> *I have both plasmon energies of a metal film at one wavevector. Can I get the thickness from the simple electrostatic formula, or do I need the full retarded calculation?*

For a film like this one, the simple formula will do between two limits, both of which you can read from panel (b).

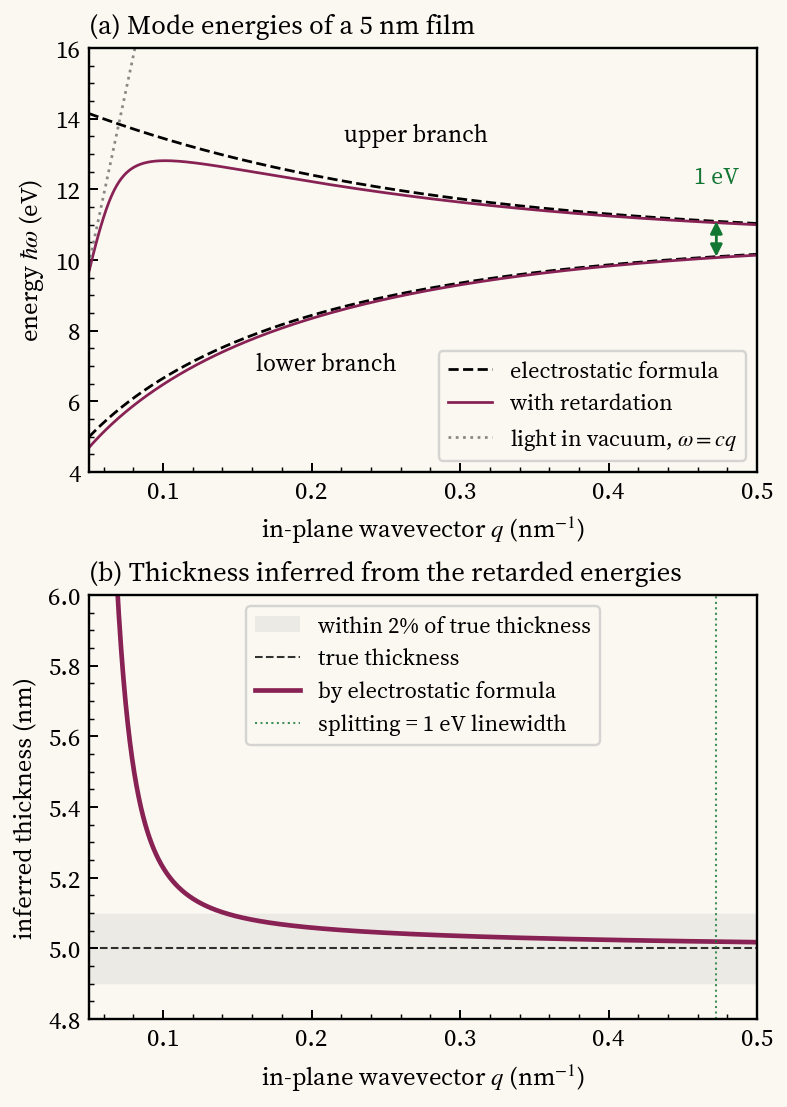

The formula is

$$d=\frac1q\ln\frac{\omega_+^2+\omega_-^2}{\omega_+^2-\omega_-^2},$$

with $\omega_\pm$ the upper and lower mode frequencies and $q$ the in-plane wavevector. The test case is a calculated 5 nm free-electron film in vacuum. Panel (b) feeds the retarded energies into this formula and shows what thickness comes back.

**Lower limit: the formula.** Try $q=0.1$ nm$^{-1}$. The solid curves in (a) give about 12.8 and 6.5 eV, so

$$d\approx\frac{1}{0.1}\ln\frac{163.8+42.3}{163.8-42.3}\approx5.3\text{ nm}.$$

The unrounded energies give slightly less, but still a point above the grey band. Follow the curve right until it enters the band, near 0.14 nm$^{-1}$. From there on, neglecting retardation costs you less than 2%.

**Upper limit: the peaks.** At the green line the curve is still well inside the band. What runs out is the splitting, which has shrunk to the assumed 1 eV linewidth. A retarded calculation won't help you here; narrower peaks would.

**So use the formula for $q\approx0.14$ to $0.47$ nm$^{-1}$**, if both peaks are of similar strength. With a 200 keV beam at normal incidence the upper peak is weak, and it stops being a separate maximum at about 0.30 nm$^{-1}$.

If you need 1%, draw a horizontal at 5.05 nm and read the lower limit again. The curve is so flat there that halving the tolerance costs a good part of your range.

Check the surfaces too: the 2% covers retardation only. A 2 nm oxide-like layer on each face, if ignored, lowers the inferred thickness by about 23% at $q=0.2$ nm$^{-1}$.